**The need.** You want a guaranteed interval for the energy of helium's second singlet state with zero total angular momentum (nonrelativistic, fixed nucleus). It may be at most 0.030 hartree wide. A variational calculation supplies the ceiling. Choose the smallest $k$ that supplies a good enough floor.

**The method.** Start from two electrons that don't repel each other, with known states $1s1s$, $1s2s$, $1s3s$ and so on. Then switch on only a part of the repulsion, one that acts on the first $k$ of these states and never exceeds the full repulsion. This weakened atom can be solved exactly. Its levels are the eigenvalues of a $k\times k$ matrix $R$, together with all the higher unperturbed levels, which stay where they were; the lowest of these is $E^0_{k+1}$.

Sort all these levels into one list. Less repulsion means lower energy, so the second entry lies at or below the true second level. The first entry is always the lowest eigenvalue of $R$, near $-3.06$ hartree and far below the frame. The second entry is therefore the lower of the two markers in each column.

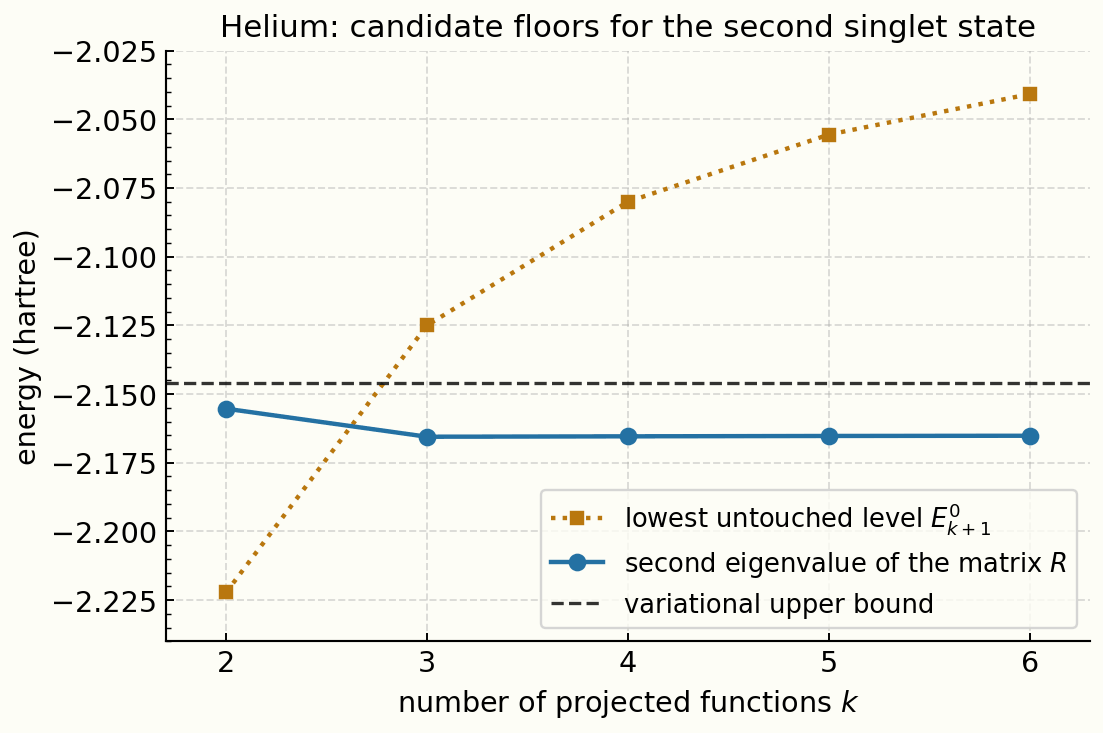

**The choice.** The dashed ceiling is at $-2.146$ hartree, so the floor must not lie below $-2.146-0.030=-2.176$. Lay a ruler across the figure at that height and test the lower marker in each column.

- **$k=2$ fails.** The blue marker clears the ruler, but it is only the third entry in the list. The marker that counts leaves an interval of about 0.076 hartree.
- **$k=3$ passes.** The $1s3s$ state has now entered the matrix and received its share of repulsion, and the markers have changed order. The interval is about 0.020 hartree wide.

**Take $k=3$, with a margin of about 0.010 hartree.** The lowest untouched level is now about 0.04 hartree above the floor, so the order of the list is not in doubt.

**What the setting does.** Raising $k$ moves one more unperturbed level into the matrix. From 2 to 3 this removes the level that was holding the floor down. The blue curve itself drops in that step, because the newcomer couples to the matrix level below it and pushes it down. The guaranteed floor still rises, since it passes from the orange marker to the blue one.

**If the need tightens to 0.015 hartree.** Move the ruler up to $-2.161$. No column passes, and from $k=3$ to $k=6$ the floor gains less than 0.001 hartree, while 0.005 is missing. Every added function is again $1s$ paired with a bound $s$ orbital. Parts of the true state outside that family, such as those with both electrons in $p$ orbitals, feel none of the projected repulsion, however large $k$ becomes. The setting to change is then the kind of function projected, rather than the number.